\section*{Time to salt-film passivation of a nickel anode}

\subsection*{Problem and premises}

A planar anode of sulfur-activated nickel dissolves at the constant current density $i = 20$ mA/cm$^2$ (anodic current counted positive) in a nickel sulfamate bath supported by the sulfate of an inert cation. At $t=0$ the flow stops for $\tau = 60$ s. Find the time $t_p$ at which a salt film starts to form, and decide whether it forms during the stoppage.

The bath is a model, and all results are the model's. Its assumed parameters are the bulk nickel concentration $C_b = 0.3$ mol/L, the sulfate concentration $S = 2.0$ mol/L, the nickel diffusion coefficient $D = 700$ $\mu$m$^2$/s, and the solubility $s_0 = 1.0$ mol/L of the film salt in pure water. The premises are:
\begin{enumerate}
\item Sulfur activation is represented by letting the whole current produce Ni$^{2+}$, so that $n=2$.
\item The liquid fills $x>0$, is uniform at $t=0$ and is stagnant afterwards.
\item Nickel moves by diffusion alone, with constant $D$, and sulfate keeps its bulk concentration up to the surface.
\item The film is nickel sulfate. Sulfamate neither precipitates nor binds nickel, and the solution is ideal and fully dissociated.
\item The film starts to form as soon as the surface liquid is saturated, without supersaturation.
\end{enumerate}

\subsection*{A wrong attempt}

\textbf{This attempt contains one faulty line, and its answer is wrong.}

With $F$ the Faraday constant and $J=i/(nF)$ the dissolution flux, the nickel concentration $C(x,t)$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad
-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=J,\qquad
C(x,0)=C(\infty,t)=C_b .
\label{eq:problem}
\end{equation}
The solution is
\begin{equation}
C=C_b+2J\sqrt{\frac{t}{D}}\left[\frac{e^{-u^2}}{\sqrt{\pi}}-u\,\mathrm{erfc}\,u\right],
\qquad u=\frac{x}{2\sqrt{Dt}} .
\label{eq:profile}
\end{equation}
Indeed, $\partial C/\partial x=-(J/D)\,\mathrm{erfc}\,u$ gives the required flux at $x=0$, both sides of the diffusion equation equal $Je^{-u^2}/\sqrt{\pi Dt}$, and the bracket vanishes as $u\to\infty$. At the surface,
\begin{equation}
C_s(t)=C_b+\frac{2i}{nF}\sqrt{\frac{t}{\pi D}} .
\label{eq:surface}
\end{equation}
Setting $C_s$ equal to the saturation concentration $C_{\mathrm{sat}}>C_b$ gives the Sand-type time
\begin{equation}
t_p=\pi D\left[\frac{nF\,(C_{\mathrm{sat}}-C_b)}{2i}\right]^2 .
\label{eq:sand}
\end{equation}
The attempt now inserts the solubility in pure water,
\begin{equation}
C_{\mathrm{sat}}=s_0 \qquad \text{(wrong)},
\label{eq:fault}
\end{equation}
and obtains $t_p^{\mathrm{wrong}}=251$ s. Since this exceeds $\tau$, it concludes, wrongly, that no film forms during the stoppage.

\subsection*{The symptom}

The equilibrium between the solid and Ni$^{2+}$ + SO$_4^{2-}$ fixes the product of the two concentrations. In pure water each equals $s_0$, so the solubility product is $K=s_0^2$. The saturation ratio at the anode is therefore
\begin{equation}
\Omega(t)=\frac{C_s(t)\,S}{K},
\label{eq:omega}
\end{equation}
and premise 5 requires $\Omega=1$ at the onset. At the attempt's onset time, however, $C_s=s_0$ and $\Omega=S/s_0=2$. Even at the end of the supposedly harmless stoppage, Eq.~\eqref{eq:surface} gives $C_s=0.642$ mol/L and $\Omega=1.28$. The surface has passed saturation before the predicted onset.

A limiting case shows the same fault. If $S$ is raised to $K/C_b=3.33$ mol/L, the bulk itself is saturated and $t_p$ must vanish. The attempt's answer does not contain $S$ and stays at 251 s.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. The nickel concentration at saturation equals $s_0$ when nickel and sulfate are equally concentrated, as they are when the salt dissolves in pure water. Here the supporting electrolyte supplies sulfate as a common ion. The quantity that carries over from water to the bath is $K$. Equations~\eqref{eq:problem}--\eqref{eq:sand} do not use the value of $C_{\mathrm{sat}}$ and stand unchanged.

\subsection*{The mended derivation}

The condition $\Omega=1$ in Eq.~\eqref{eq:omega} gives
\begin{equation}
C_{\mathrm{sat}}=\frac{K}{S}=\frac{s_0^2}{S}=0.500\ \text{mol/L},
\label{eq:csat}
\end{equation}
which lies below $s_0$ because $S>s_0$. Equation~\eqref{eq:sand} becomes
\begin{equation}
t_p=\pi D\left[\frac{nF}{2i}\left(\frac{s_0^2}{S}-C_b\right)\right]^2=20.5\ \text{s}.
\label{eq:right}
\end{equation}
This holds under premises 1--5 for an undersaturated bulk, $C_bS<K$, and it tends to zero as $S\to K/C_b$, as required. Since $t_p<\tau$, \textbf{the salt film starts to form during the stoppage.}

The verdict survives if premise 3 is altered so that each added nickel ion is accompanied by one extra sulfate ion. The rise $\Delta=C_s-C_b$ at onset then obeys $(C_b+\Delta)(S+\Delta)=K$, so that
\begin{equation}
\Delta=\sqrt{\left(\frac{S-C_b}{2}\right)^2+K}-\frac{S+C_b}{2}=0.162\ \text{mol/L}.
\end{equation}
With $\Delta$ in place of $C_{\mathrm{sat}}-C_b$, Eq.~\eqref{eq:sand} gives the still shorter time 13.5 s.

\subsection*{Size of the error}

In the ratio of the wrong time to that of Eq.~\eqref{eq:right}, the factors $D$, $n$ and $i$ cancel:
\begin{equation}
\frac{t_p^{\mathrm{wrong}}}{t_p}=\left(\frac{s_0-C_b}{s_0^2/S-C_b}\right)^2=12.25.
\end{equation}
The slip overstates $C_{\mathrm{sat}}$ by a factor of 2. Subtracting $C_b$ enlarges this to a factor of 3.50 in the margin $C_{\mathrm{sat}}-C_b$, and the time goes as the square of that margin.

The correct onset time meets the attempt's constant value only at $S=s_0$ and falls steeply as sulfate is added, dropping below $\tau$ at $S=1.56$ mol/L. The figure shows both times against $S$ for $i=20$ mA/cm$^2$, $C_b=0.3$ mol/L, $D=700$ $\mu$m$^2$/s and $s_0=1.0$ mol/L. It also shows the time obtained when each added nickel ion brings one extra sulfate ion (premise 3 altered), which lies below that of Eq.~\eqref{eq:right} throughout.

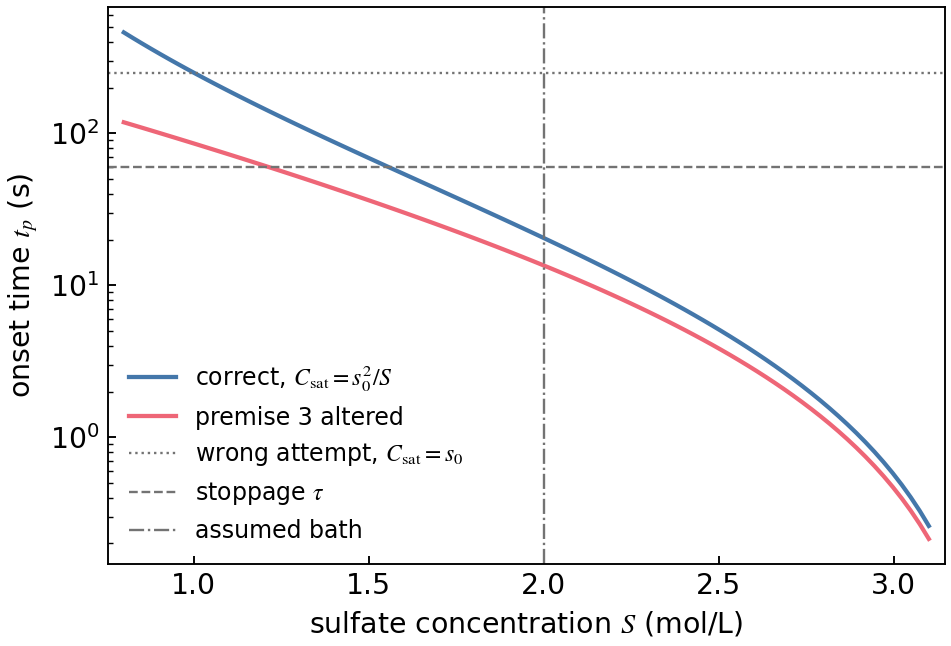

Setting $t_p=\tau$ in Eq.~\eqref{eq:sand} gives the current density below which the anode stays free of film throughout the stoppage:
\begin{equation}
i_{\max}=\frac{nF\,(C_{\mathrm{sat}}-C_b)}{2}\sqrt{\frac{\pi D}{\tau}} .
\end{equation}
The attempt would allow 40.9 mA/cm$^2$, whereas the correct limit is 11.7 mA/cm$^2$. The applied 20 mA/cm$^2$ lies between the two.